\section{Smearing of a pressure threshold by random contact pressure}

A removal law with a pressure threshold describes one point of the wafer at one instant, whereas the polishing rate is an average over the fluctuating pressure that the pad exerts on that point. Because such a law is not linear in the pressure, the average of the rate need not equal the rate at the average pressure. We compute the average for an exponentially distributed contact pressure and show that the resulting macroscopic law has no sharp threshold.

\subsection{Premises}

The wafer is flat and unpatterned. Pressures are counted positive in compression, and a removal rate is the thickness lost per unit time. For any real $y$ we write $(y)_+=\max(y,0)$, and angular brackets denote an average over the pressure distribution.

\paragraph{Premise 1: local law.} Where the pad presses on the wafer with the local pressure $p$ and slides over it with the relative speed $V$, the removal rate is
\begin{equation}
r(p)=kV\,(p-p_t)_+ .
\label{eq:local}
\end{equation}
The coefficient $k>0$, which has the dimension of an inverse pressure, and the threshold $p_t>0$ are constants, independent of position, time, load and speed. The rate responds to the instantaneous pressure and has no memory of earlier contacts. For a metal under a passive oxide, Eq.~\eqref{eq:local} defines a model in which the oxide protects the metal completely for $p\le p_t$, is worn for $p>p_t$, and re-forms without delay at the expense of the metal.

\paragraph{Premise 2: kinematics.} Pad and wafer rotate with the same angular velocity $\boldsymbol{\Omega}$ about parallel axes a distance $d$ apart, and the wafer lies wholly on the pad. Place the origin on the pad axis and let $\mathbf{d}$ be the position of the wafer centre. At the position $\boldsymbol{\rho}$ in the plane of contact the pad moves with velocity $\boldsymbol{\Omega}\times\boldsymbol{\rho}$ and the wafer with velocity $\boldsymbol{\Omega}\times(\boldsymbol{\rho}-\mathbf{d})$. Their difference is
\begin{equation}
\mathbf{V}=\boldsymbol{\Omega}\times\boldsymbol{\rho}-\boldsymbol{\Omega}\times(\boldsymbol{\rho}-\mathbf{d})
=\boldsymbol{\Omega}\times\mathbf{d},
\qquad V=\Omega d ,
\label{eq:speed}
\end{equation}
where the last form follows because $\boldsymbol{\Omega}$ is perpendicular to $\mathbf{d}$. The speed is thus the same at every point and at every time, and it can be taken outside any average.

\paragraph{Premise 3: statistics.} The pressure at a given point of the wafer is a stationary, ergodic random process with a probability density $f(p)$ on $p\ge0$, and this density is the same at all points. By ergodicity, the long-time average of the removal rate at a point equals $\langle r\rangle$. We call this quantity the macroscopic rate and denote it by $\bar r$. Since all points share one density, the probability of a range of pressures is also the mean fraction of the wafer area on which the pressure lies in that range.

\paragraph{Premise 4: load balance.} The contact pressure carries the whole applied load $F$. The time average of the integral of $p$ over the wafer area $A$ is then $F$, and by Premise 3 it is also $A\langle p\rangle$. The mean local pressure therefore equals the nominal pressure $P$:
\begin{equation}
\langle p\rangle=\int_0^\infty p\,f(p)\,dp=\frac{F}{A}\equiv P .
\label{eq:load}
\end{equation}

\paragraph{Premise 5: exponential distribution.} At every load considered, the local pressure is exponentially distributed over the whole wafer area. A density proportional to $e^{-bp}$ is normalised by the prefactor $b$ and has the mean $1/b$, so Eq.~\eqref{eq:load} fixes $b=1/P$:
\begin{equation}
f(p)=\frac{1}{P}\,e^{-p/P},\qquad p\ge0 .
\label{eq:density}
\end{equation}
This premise assigns zero probability to $p=0$, so that no finite fraction of the area is out of contact. A change of load rescales all local pressures by a common factor in the statistical sense, since the density of $p/P$ does not depend on $P$.

\subsection{The average for an arbitrary density}

We first use Premises 1 to 4 and leave $f$ unspecified. Pressures below the threshold contribute nothing to the average of Eq.~\eqref{eq:local}, so
\begin{equation}
\bar r=kV\int_{p_t}^\infty (p-p_t)\,f(p)\,dp .
\label{eq:average}
\end{equation}
Let $S(s)=\int_s^\infty f(p)\,dp$ be the probability that the local pressure exceeds $s$. We write $p-p_t=\int_{p_t}^{p}ds$ and exchange the two integrations, which Tonelli's theorem permits because the integrand is non-negative:
\begin{equation}
\bar r=kV\int_{p_t}^\infty ds\int_s^\infty f(p)\,dp
=kV\int_{p_t}^\infty S(s)\,ds .
\label{eq:tail}
\end{equation}
The function $S$ is continuous, non-negative and non-increasing. If $S(p_t)=0$, it vanishes on the whole range of integration and $\bar r=0$. If $S(p_t)>0$, it is positive on an interval above $p_t$ and $\bar r>0$. Removal therefore stops if and only if the probability of exceeding the threshold is zero.

Two bounds follow from the identity $(p-p_t)_+=p-p_t+(p_t-p)_+$, which is verified by taking $p>p_t$ and $p\le p_t$ in turn. Averaging it with Eq.~\eqref{eq:load} gives
\begin{equation}
\bar r=kV(P-p_t)+kV\,\langle(p_t-p)_+\rangle .
\label{eq:split}
\end{equation}
The last term is non-negative, so $\bar r\ge kV(P-p_t)$. In addition, $0\le(p-p_t)_+\le p$ implies $0\le\bar r\le kVP$. Together these inequalities read
\begin{equation}
r_0(P)\equiv kV\,(P-p_t)_+\;\le\;\bar r\;\le\;kVP .
\label{eq:bounds}
\end{equation}
Here $r_0$ is the rate that a uniform pressure $P$ would produce, and $kVP$ is Preston's law, the rate without a threshold. At fixed load, fluctuations of the pressure cannot lower the rate below $r_0$ or raise it above Preston's value.

\subsection{The average for the exponential density}

We now insert Eq.~\eqref{eq:density} into Eq.~\eqref{eq:average} and substitute $u=(p-p_t)/P$. Then $p-p_t=Pu$, $dp=P\,du$ and $e^{-p/P}=e^{-p_t/P}e^{-u}$, so that
\begin{equation}
\bar r=kV\int_{p_t}^\infty (p-p_t)\,\frac{e^{-p/P}}{P}\,dp
=kVP\,e^{-p_t/P}\int_0^\infty u\,e^{-u}\,du .
\label{eq:substitution}
\end{equation}
Integration by parts gives
\begin{equation}
\int_0^\infty u\,e^{-u}\,du=\Bigl[-u\,e^{-u}\Bigr]_0^\infty+\int_0^\infty e^{-u}\,du=1 .
\label{eq:parts}
\end{equation}
Under Premises 1 to 5 the macroscopic removal law is therefore
\begin{equation}
\boxed{\;\bar r=kVP\,e^{-p_t/P}\;}
\label{eq:result}
\end{equation}
for every $P>0$. It has the form of Preston's law with a pressure-dependent coefficient $ke^{-x}$, where
\begin{equation}
x=\frac{p_t}{P}
\label{eq:x}
\end{equation}
is the threshold in units of the nominal pressure.

The factors in Eq.~\eqref{eq:result} can be identified separately. Call a point active while $p>p_t$. The mean active fraction of the area is
\begin{equation}
\varphi=S(p_t)=e^{-x}.
\label{eq:active}
\end{equation}
On the active area the excess pressure $p'=p-p_t$ has the conditional density
\begin{equation}
\frac{f(p_t+p')}{\varphi}=\frac{1}{P}\,e^{-p'/P},\qquad p'\ge0 ,
\label{eq:excess}
\end{equation}
whose mean is $P$ whatever the value of $p_t$. Active points thus lose material at the mean rate $kVP$, and the threshold enters through the fraction $\varphi$ of points that are active. The mean pressure on the active area is $p_t+P$, so this area carries the share
\begin{equation}
\lambda=\frac{\varphi\,(p_t+P)}{P}=(1+x)\,e^{-x}
\label{eq:share}
\end{equation}
of the load.

\subsection{Absence of a sharp macroscopic threshold}

By a sharp macroscopic threshold we mean a positive nominal pressure below which $\bar r$ vanishes identically. The uniform-pressure law $r_0$ has one at $P=p_t$, where its slope jumps from $0$ to $kV$. Equation~\eqref{eq:result} has none, because it is positive for every $P>0$. It is also analytic for $P>0$, so neither the rate nor any of its derivatives jumps at $p_t$.

To see what replaces the kink, we differentiate at fixed $V$, using $dx/dP=-x/P$:
\begin{equation}
\frac{d\bar r}{dP}=kV\left(e^{-x}+P\,\frac{x}{P}\,e^{-x}\right)=kV\,(1+x)\,e^{-x}.
\label{eq:slope}
\end{equation}
The derivative of $(1+x)e^{-x}$ with respect to $x$ is $-xe^{-x}$, and a second differentiation gives
\begin{equation}
\frac{d^2\bar r}{dP^2}=kV\,w(P),\qquad
w(P)=\frac{p_t^2}{P^3}\,e^{-p_t/P}.
\label{eq:curvature}
\end{equation}
Since $w>0$, the rate is strictly convex in $P$. Its slope rises continuously from $0$ at $P\to0$ to $kV$ at $P\to\infty$. Both the rate and its slope vanish as $P\to0$, so integrating Eq.~\eqref{eq:curvature} twice from zero yields
\begin{equation}
\bar r(P)=\int_0^\infty kV\,(P-q)_+\,w(q)\,dq .
\label{eq:superposition}
\end{equation}
The substitution $v=p_t/q$ turns $w(q)\,|dq|$ into $v\,e^{-v}\,dv$, and with Eq.~\eqref{eq:parts} we obtain
\begin{equation}
\int_0^\infty w(q)\,dq=1,\qquad
\int_0^\infty q\,w(q)\,dq=p_t\int_0^\infty e^{-v}\,dv=p_t .
\label{eq:moments}
\end{equation}
Equations~\eqref{eq:superposition} and \eqref{eq:moments} give the smearing a precise meaning. The macroscopic law is a mixture of sharp laws whose thresholds $q$ are distributed with the probability density $w$, and the mean of these thresholds is $p_t$. In terms of $v$ the density is $w=v^3e^{-v}/p_t$, whose derivative is proportional to $v^2(3-v)e^{-v}$. The rate curve therefore has its largest second derivative at $P=p_t/3$. Because $p_t$ is the single pressure scale in $w$, no choice of $k$, $V$ or $p_t$ makes the rounded region narrow compared with $p_t$.

At low pressure, $x\to\infty$ and, for any fixed exponent $m$,
\begin{equation}
\frac{\bar r}{P^m}=kV\,p_t^{\,1-m}\,x^{m-1}e^{-x}\longrightarrow0 .
\label{eq:low}
\end{equation}
The rate thus tends to zero faster than any power of $P$, while remaining positive. For high pressure we use Taylor's theorem with the Lagrange remainder, $e^{-x}=1-x+\tfrac12x^2e^{-\xi}$ with $0<\xi<x$. Multiplication by $kVP$ gives
\begin{equation}
0<\bar r-kV(P-p_t)<\frac{kV\,p_t^2}{2P}.
\label{eq:high}
\end{equation}
The straight line $kV(P-p_t)$ is consequently the asymptote of the rate curve, which approaches it from above.

The gain due to the fluctuations, $\bar r-r_0$, increases with $P$ for $P<p_t$, where it equals $\bar r$. It decreases for $P>p_t$, because there $r_0$ has the slope $kV$ and the slope of $\bar r$ is smaller. The gain is therefore greatest at the local threshold itself:
\begin{equation}
\max_P\,(\bar r-r_0)=\bar r(p_t)=\frac{kV\,p_t}{e}.
\label{eq:gain}
\end{equation}

\subsection{Apparent threshold and apparent exponent}

The tangent to the rate curve at a working pressure $P$ reaches zero rate at a pressure $P_a$, which we call the apparent threshold. From Eqs.~\eqref{eq:result} and \eqref{eq:slope},
\begin{equation}
P_a=P-\frac{\bar r}{d\bar r/dP}=P-\frac{P}{1+x}=\frac{P\,p_t}{P+p_t}.
\label{eq:apparent}
\end{equation}
This value is smaller than both $P$ and $p_t$, and it rises with the working pressure, tending to $p_t$ as $P\to\infty$. Extrapolation along the tangent thus underestimates the local threshold at every finite $P$. The power law that matches the value and slope of the curve at $P$ has the exponent
\begin{equation}
n=\frac{P}{\bar r}\,\frac{d\bar r}{dP}=1+\frac{p_t}{P},
\label{eq:exponent}
\end{equation}
which exceeds the Preston value $1$ and also depends on the working pressure.

The local threshold can nevertheless be recovered from two macroscopic rates $\bar r_1$ and $\bar r_2$ at different pressures $P_1$ and $P_2$ and the same speed. By Eq.~\eqref{eq:result}, the ratio of $\bar r_2/P_2$ to $\bar r_1/P_1$ is $\exp[p_t(1/P_1-1/P_2)]$, in which $k$ and $V$ have cancelled. Taking the logarithm gives
\begin{equation}
p_t=\frac{P_1P_2}{P_2-P_1}\,\ln\frac{\bar r_2P_1}{\bar r_1P_2}.
\label{eq:recover}
\end{equation}

\subsection{The role of the distribution}

Premise 5 contains two assumptions whose effects can be separated: the pressure has no upper bound, and the distribution covers the whole area. Suppose first that the local pressure is confined to $p\le cP$, with a constant $c>1$. Then $S(p_t)=0$ for $P\le p_t/c$, and by Eq.~\eqref{eq:tail} a sharp threshold survives. For a density that is uniform between $0$ and $2P$, the rate is zero up to $P=p_t/2$, and above this pressure Eq.~\eqref{eq:average} gives
\begin{equation}
\bar r=kV\int_{p_t}^{2P}\frac{p-p_t}{2P}\,dp=kV\,\frac{(2P-p_t)^2}{4P}.
\label{eq:uniform}
\end{equation}
Bounded fluctuations of this kind shift the threshold, whereas the unbounded tail of Eq.~\eqref{eq:density} removes it.

Suppose next that a fraction $a$ of the area is in contact, with exponentially distributed pressure, and that $p=0$ on the remainder. Load balance makes the mean pressure within the contacts $P/a$. Applying Eq.~\eqref{eq:result} to the contacts and weighting it by their area gives
\begin{equation}
\bar r=a\,kV\,\frac{P}{a}\,e^{-ap_t/P}=kVP\,e^{-ap_t/P}.
\label{eq:partial}
\end{equation}
If $a$ is independent of the load, the rate curve keeps its form, with $p_t$ replaced by $ap_t$. If instead $a=P/p_c$, with a fixed mean contact pressure $p_c\ge P$, the rate is $kVP\,e^{-p_t/p_c}$, which is Preston's law with a reduced constant coefficient. Neither case has a sharp threshold, but the exponential dependence on $1/P$ belongs to the case of a load-independent contact fraction.

\subsection{Numerical illustration: tungsten with a passive oxide}

Consider a tungsten film with a passive oxide, polished at $P=20$~kPa and modelled by Premises 1 to 5. We assume the round values $p_t=30$~kPa and $k=0.2$~nm/(kPa\,m), the latter being the thickness removed per unit excess pressure and unit sliding distance. The numbers below are those of this model and are not measured properties of tungsten. With $\Omega=6$~rad/s and $d=0.2$~m, Eq.~\eqref{eq:speed} gives $V=1.20$~m/s.

The nominal pressure lies below the threshold, with $x=1.50$, so a uniform pressure would remove nothing. With the exponential distribution, Eqs.~\eqref{eq:active} and \eqref{eq:share} show that 22.3\,\% of the area is active and carries 55.8\,\% of the load. The active points lose material at the mean rate $kVP=4.80$~nm/s, and Eq.~\eqref{eq:result} gives
\begin{equation}
\bar r=4.80\ \mathrm{nm/s}\times 0.223=1.07\ \mathrm{nm/s}.
\label{eq:number}
\end{equation}
At this rate a layer of 100 nm is removed in 93.4 s. The table compares this working point with other nominal pressures at the same $k$, $V$ and $p_t$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$P$ (kPa) & $\varphi$ & $r_0$ (nm/s) & $\bar r$ (nm/s) & $n$ & $P_a$ (kPa) \\
\hline
10 & 0.0498 & 0 & 0.119 & 4 & 7.50 \\
20 & 0.223 & 0 & 1.07 & 2.50 & 12 \\
30 & 0.368 & 0 & 2.65 & 2 & 15 \\
60 & 0.607 & 7.20 & 8.73 & 1.50 & 20 \\
120 & 0.779 & 21.6 & 22.4 & 1.25 & 24 \\
\hline
\end{tabular}
\end{center}

The gain over the uniform-pressure law peaks at $P=p_t$, where Eq.~\eqref{eq:gain} gives 2.65 nm/s. At 120 kPa it has fallen to 0.829 nm/s, below the bound of 0.900 nm/s set by Eq.~\eqref{eq:high}. At the working pressure of 20 kPa the rate varies locally as a power of $P$ with the exponent $n=2.50$, and its tangent points to an apparent threshold of 12 kPa, although the local threshold is 30 kPa. Polishing does not stop at this apparent threshold: at the still lower pressure of 10 kPa the model film loses 0.119 nm/s.

Compared with the uniform-pressure law $r_0$, which has a kink at $p_t=30$~kPa, the rate $\bar r$ of Eq.~\eqref{eq:result} rises smoothly with $P$, as the plot shows for $k=0.2$~nm/(kPa\,m) and $V=1.20$~m/s. It lies between $r_0$ and Preston's law at every pressure and is farthest above $r_0$ at $P=p_t$. The bounded density of Eq.~\eqref{eq:uniform} also rounds the kink, but its rate remains zero up to $p_t/2=15$~kPa.

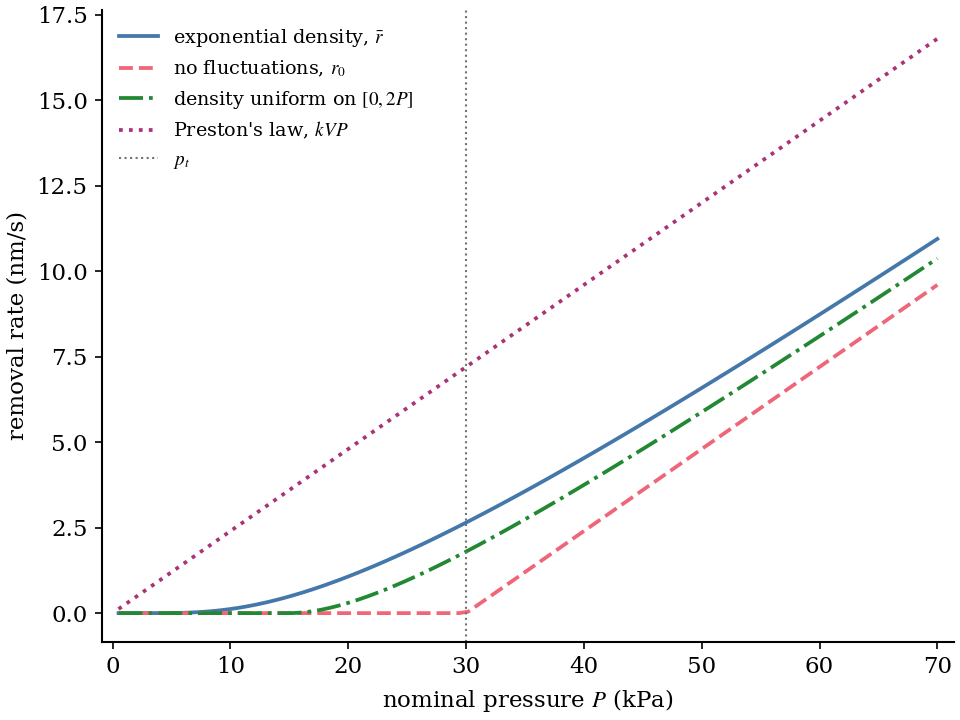

